Appendix: Two-bias overlay with unequal film thickness

Setting

A resist grating lies over an amorphous carbon hard mask of thickness t. A second grating of the same pitch, p = 800 nm, lies beneath the carbon. Let s be the position of the upper grating minus that of the lower one. Two cells have s = OV + d and s = OV − d, with d = 20 nm. Their carbon thicknesses are t₊ = 134 nm and t₋ = 130 nm.

Red light of wavelength λ = 650 nm falls at normal incidence. The asymmetry A is the intensity of reflected order +1 minus that of order −1. To first order in 2πs/p,

A₊ = K₊(OV + d), A₋ = K₋(OV − d).

The readings below are model values for an assumed overlay OV = 2 nm, computed from the K(t) derived below. They are divided by a factor 4GC common to both cells:

A₊ → 18.32 nm, A₋ → −14.31 nm.

Wrong attempt (the result is false)

(W1) Both cells have the same stack sensitivity: K₊ = K₋ = K.
(W2) Then K·OV = (A₊ + A₋)/2 and Kd = (A₊ − A₋)/2.
(W3) Hence OV = d(A₊ + A₋)/(A₊ − A₋) = 2.46 nm.

Symptom

At λ = 700 nm the same steps give 3.00 nm. The overlay is a distance between two gratings and cannot depend on the wavelength.

Faulty line

The fault is W1. K depends on t, and t differs between the cells. W2 and W3 follow from W1 and fail with it.

Mended derivation

Take fields varying as exp(−iωt′), with t′ the time, and let G = 2π/p. Each grating is mirror-symmetric and diffracts once; multiple reflections are left out. With upper and lower grating positions x₁ and x₂, the first-order fields are

E(±1) = a exp(∓iGx₁) + b exp(iΦ) exp(∓iGx₂).

The light crosses the carbon downwards in order 0 and upwards in order ±1, so

Φ = (2πt/λ)[ñ + √(ñ² − λ²/p²)],

where the root has a positive imaginary part. The assumed carbon index is ñ = 1.8 + 0.05i at both wavelengths. The amplitudes a and b are assumed real, positive and equal in the two cells; C = ab.

Subtracting the intensities, with s = x₁ − x₂, gives

A = −4ab exp(−Im Φ) sin(Re Φ) sin(Gs).

For small Gs this is A = K(t)s, with

K(t) = −4GC exp(−Im Φ) sin(Re Φ).

The ratio r = K₊/K₋ is free of C and follows from the two thicknesses. Since rA₋ = K₊(OV − d),

K₊·OV = (A₊ + rA₋)/2, K₊d = (A₊ − rA₋)/2,

and therefore, for nonzero K₊, K₋ and d,

OV = d(A₊ + rA₋)/(A₊ − rA₋).

For r = 1 this reduces to W3. Here r = 1.048 at 650 nm and 1.107 at 700 nm. The mended formula returns 2 nm and 2 nm, so the symptom is gone.

How does the inferred overlay depend on the wavelength when the two cells are taken to be equally sensitive, and when they are not? The plot shows W3 and the mended formula for model readings recomputed at each wavelength, with t₊ = 134 nm, t₋ = 130 nm, d = 20 nm, an assumed overlay of 2 nm and ñ held fixed. The result of W3 rises with wavelength and meets the true overlay only where r = 1, while the mended formula stays at the true value throughout.

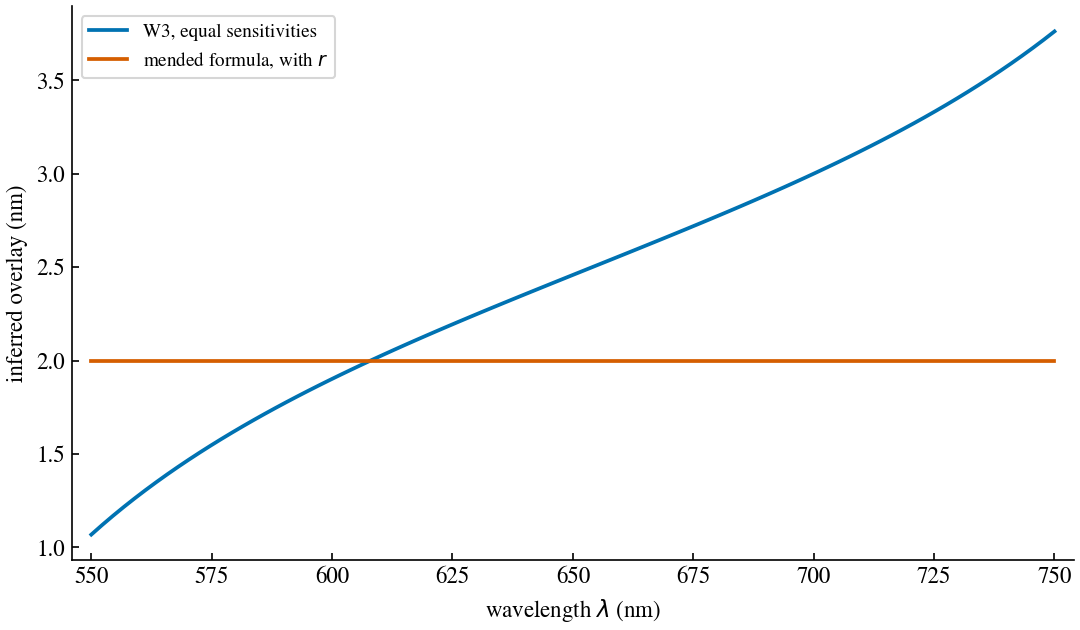

Size of the error

Put ρ = (r − 1)/(r + 1). Inserting the true asymmetries into W3 and subtracting OV gives

δ = ρ(d² − OV²)/(d + ρ·OV).

In this model δ = 0.459 nm at 650 nm, which is 22.9 % of the overlay, and 1.00 nm at 700 nm. At OV = 0 the error is ρd: the thickness difference alone then mimics an overlay.